## Counting inverse masses in monoclinic β-Ga₂O₃

**Wrong attempt: the count of three reached here is false**

**Student:** I take the conduction minimum of β-Ga₂O₃ at Γ, nondegenerate apart from spin, with spin–orbit coupling left out. My right-angled axes are $x\parallel a$, $y\parallel b$ and $z=x\times y$, with $b$ the twofold axis. The energy is
$$E=E_0+\frac{\hbar^2}{2}\sum_{ij}k_iW_{ij}k_j ,$$
where $W$ is the real symmetric inverse mass tensor. My steps are:

1. The point group $2/m$ contains the twofold rotation about $y$ and the mirror plane $xz$.
2. These operations fix the principal axes of $W$ along $x$, $y$ and $z$.
3. Hence $W=\mathrm{diag}(W_{xx},W_{yy},W_{zz})$, with **three** independent components (wrong).

**The symptom**

**Lecturer:** Why $x\parallel a$? Both $c$ and $a+c$ are also lattice vectors in the mirror plane.

**Student:** Then I could use one of those instead.

**Lecturer:** At least one of them is neither parallel nor perpendicular to $a$, since $a\cdot c$ and $a\cdot(a+c)$ cannot both vanish. Put $x'$ along it, at an angle $\varphi$ from $x$ towards $z$, and $z'$ perpendicular to it in the plane. Your diagonal tensor then has
$$W_{x'z'}=-\tfrac12\,(W_{xx}-W_{zz})\sin2\varphi .$$
Step 2, applied to the new axes, demands $W_{x'z'}=0$. As $\sin2\varphi\neq0$, this forces $W_{xx}=W_{zz}$. Your three independent components have become two.

**The faulty line**

**Student:** So step 2 fails. But a real symmetric matrix can be diagonalised!

**Lecturer:** It can, but symmetry need not supply the axes. The twofold rotation is $g=\mathrm{diag}(-1,1,-1)$, and invariance means $gWg^{T}=W$. This reverses the signs of $W_{xy}$ and $W_{yz}$, so both vanish. It leaves $W_{xz}$ alone, because $k_xk_z\to(-k_x)(-k_z)$. The mirror is $-g$ and gives the same conditions. Only $y$ is fixed as a principal axis:
$$W=\begin{pmatrix}W_{xx}&0&W_{xz}\\0&W_{yy}&0\\W_{xz}&0&W_{zz}\end{pmatrix}.$$

**Student:** After diagonalising I still have three masses.

**Lecturer:** And an angle. For $W_{xx}>W_{zz}$, the principal axis with the larger inverse mass lies at $\theta$ from $x$ towards $z$, where
$$\theta=\tfrac12\arctan\frac{2W_{xz}}{W_{xx}-W_{zz}} .$$
Three eigenvalues and one angle make four parameters.

**The mended derivation**

**Student:** Could time reversal remove the fourth?

**Lecturer:** Let us count with it included. At an extremum $k_0$, set $q=k-k_0$. Take the spatial operations that keep $k_0$ up to a reciprocal lattice vector, and the products of time reversal with spatial operations that do the same. Let these $h$ operations act on $q$ through real orthogonal matrices $g$. Time reversal itself contributes $q\to-q$ at Γ, which leaves every quadratic form unchanged.

Averaging $gWg^T$ over the group projects onto the invariant tensors, so the trace of this projector is their number. If $g$ has eigenvalues $\lambda_i$, its action on symmetric tensors has eigenvalues $\lambda_i\lambda_j$ with $i\le j$. Their sum is $\frac12[(\sum_i\lambda_i)^2+\sum_i\lambda_i^2]$. With $\chi_v(g)=\mathrm{tr}\,g$,
$$n=\frac1{2h}\sum_g\left[\chi_v(g)^2+\chi_v(g^2)\right].$$

For $2/m$, the identity, rotation, inversion and mirror have $\chi_v=3,-1,-3,1$, and each has $\chi_v(g^2)=3$. Hence
$$n=\frac{6+2+6+2}{4}=4 .$$
Time reversal doubles both the sum and $h$, so $n$ stays at **four**.

**Student:** And the other crystal systems?

**Lecturer:** Since $g$ and $-g$ act alike on $W$, rotations suffice:

| System of the group acting on $q$ | Smallest rotation group | $n$ |
|---|---|---|
| Triclinic | $C_1$ | 6 |
| Monoclinic | $C_2$ | 4 |
| Orthorhombic | $D_2$ | 3 |
| Trigonal, tetragonal, hexagonal | $C_3$, $C_4$, $C_6$ | 2 |
| Cubic | $T$ | 1 |

The larger rotation groups in the last two rows add operations that preserve the uniaxial or isotropic tensor already found, so $n$ is unchanged.

**The size of the error**

**Student:** How much does my missing component matter?

**Lecturer:** In the count, you lose one of four. For the masses, take a model tensor with the symmetry of β-Ga₂O₃ and assumed components $W_{xx}=4.0$, $W_{zz}=3.6$ and $W_{xz}=0.3$, in units of $1/m_e$. Its principal axis is tilted by $\theta=28.2$ degrees from $x$, where you would have put zero.

Along $(\hat x+\hat z)/\sqrt2$, the curvature gives
$$\frac1m=\frac{W_{xx}+W_{zz}}2+W_{xz},$$
so $m=0.244\,m_e$. Dropping $W_{xz}$ gives $0.263\,m_e$. The relative error is
$$\frac{m_{\text{wrong}}}{m}-1=\frac{2W_{xz}}{W_{xx}+W_{zz}},$$
or 7.89 percent in this model.

The angle from $x$ towards $z$ runs through half a turn in the plot of the mass along each direction in the mirror plane, with $W_{xx}=4.0$, $W_{zz}=3.6$ and $W_{xz}=0.3$ held fixed in units of $1/m_e$, or with $W_{xz}$ dropped. The two curves meet along $x$ and $z$; dropping $W_{xz}$ makes the mass too large between $x$ and $z$, and too small between $z$ and $-x$. The full tensor has its lightest mass at $\theta$, while your diagonal one has it along $x$.

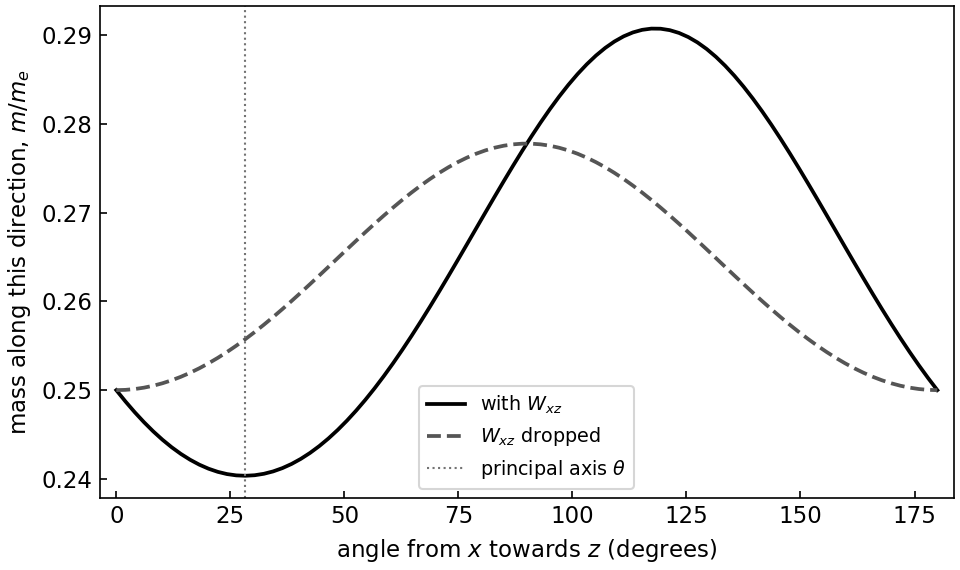

**Student:** So even correct masses along $x$ and $z$ do not give me the mass between them.

**Lecturer:** Right: that direction also needs $W_{xz}$, the component your step 2 set to zero.